Inferring two etch channels and the temperature of minimum rate

Problem

n+ polysilicon is exposed to Cl₂ without a plasma, at constant gas flux. These etch rates were made for the exercise and rounded as data are:

R₁ = 10.1 Å/s at 600 K
R₂ = 0.409 Å/s at 300 K
R₃ = 0.530 Å/s at 200 K
R₄ = 1.39 Å/s at 150 K

Each rate has an independent relative standard deviation ε = 0.03; the temperatures are taken as free of error. Assume a weakly bound precursor channel in parallel with an activated channel:

R(T) = A exp(E₁/kT) + B exp(−E₂/kT)

All four parameters are positive and independent of temperature. Find them, the temperature of minimum rate, and the standard deviations.

Step 1: Separate the channels

The temperatures are Tₙ = T₀/n, with T₀ = 600 K and n = 1 to 4. Set a = E₁/kT₀, b = E₂/kT₀, x = exp(a) and y = exp(−b). Then

Rₙ = A xⁿ + B yⁿ

Both x and y solve z² − sz + p = 0, where s = x + y and p = xy. Hence Rₙ₊₂ = s Rₙ₊₁ − p Rₙ. Writing this for n = 1 and n = 2 and solving gives

D = R₁R₃ − R₂²
s = (R₁R₄ − R₂R₃)/D
p = (R₂R₄ − R₃²)/D

The model gives D = ABxy(x − y)² > 0, so the division is allowed. The data give s = 2.665 and p = 0.05546. Since x > 1 > y, x is the larger root:

x = [s + √(s² − 4p)]/2 = 2.644
y = [s − √(s² − 4p)]/2 = 0.02097

The energies are E₁ = kT₀ ln x and E₂ = −kT₀ ln y. The first two rates then give

A = (R₂ − yR₁)/[x(x − y)]
B = (xR₁ − R₂)/[y(x − y)]

Step 2: Locate the minimum

With u = 1/kT,

dR/du = A E₁ exp(E₁u) − B E₂ exp(−E₂u)

The second derivative is positive, so there is at most one minimum. Setting the first derivative to zero gives

T_min = (E₁ + E₂)/(kL), L = ln[B E₂/(A E₁)]

This temperature is positive and finite if B E₂ > A E₁, which the inferred values satisfy. At T_min the precursor rate divided by the activated rate is E₂/E₁ = 3.97.

Step 2 is illustrated by the total rate and its two channels against temperature, with A = 0.0284 Å/s, B = 478 Å/s, E₁ = 50.3 meV and E₂ = 200 meV held fixed. The total rate passes through the four data and has its minimum at 261 K. The minimum lies on the cold side of the crossing of the two channels, where the precursor channel is still the larger one.

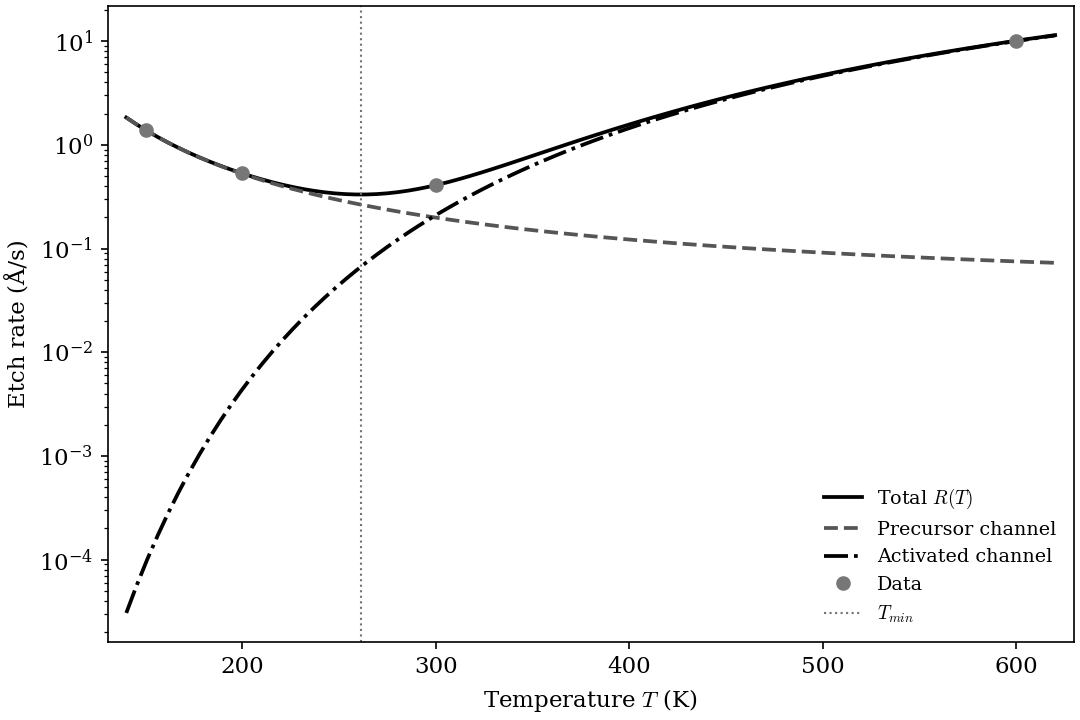

Step 3: Carry the errors through

Let fₙ = A xⁿ/Rₙ be the precursor share. To first order,

δRₙ/Rₙ = fₙ(δln A + n δa) + (1 − fₙ)(δln B − n δb)

These four linear equations form a matrix M with rows

[fₙ, n fₙ, 1 − fₙ, −n(1 − fₙ)]

Its inverse turns relative rate errors into (δln A, δa, δln B, δb). For the minimum,

δln T_min = (δa + δb)/(a + b) − (δln B − δln A + δb/b − δa/a)/L

Substituting the inverse gives coefficients cₙ for each quantity q, so that δq = Σ cₙ δRₙ/Rₙ:

Quantity: c₁, c₂, c₃, c₄
ln A: 0.034, −0.13, 4.2, −3.1
a: −0.0086, 0.033, −1.0, 1.0
ln B: 2.0, −2.0, 1.9, −0.95
b: 1.0, −2.0, 1.9, −0.96
ln T_min: 0.0055, −0.19, 0.25, −0.063

Independent errors add in quadrature: σ(q) = ε√(Σ cₙ²). Combining the coefficients before squaring retains the correlations between the parameters. Multiplying σ(a) and σ(b) by kT₀ gives the energy errors.

Answer (± one standard deviation)

E₁ = 50.3 ± 2.3 meV
E₂ = 200 ± 4.9 meV
A = 0.0284 Å/s ± 16 %
B = 478 Å/s ± 11 %
T_min = 261 ± 2.5 K

A given relative error in R₂ shifts E₂ more than the same relative error in R₁.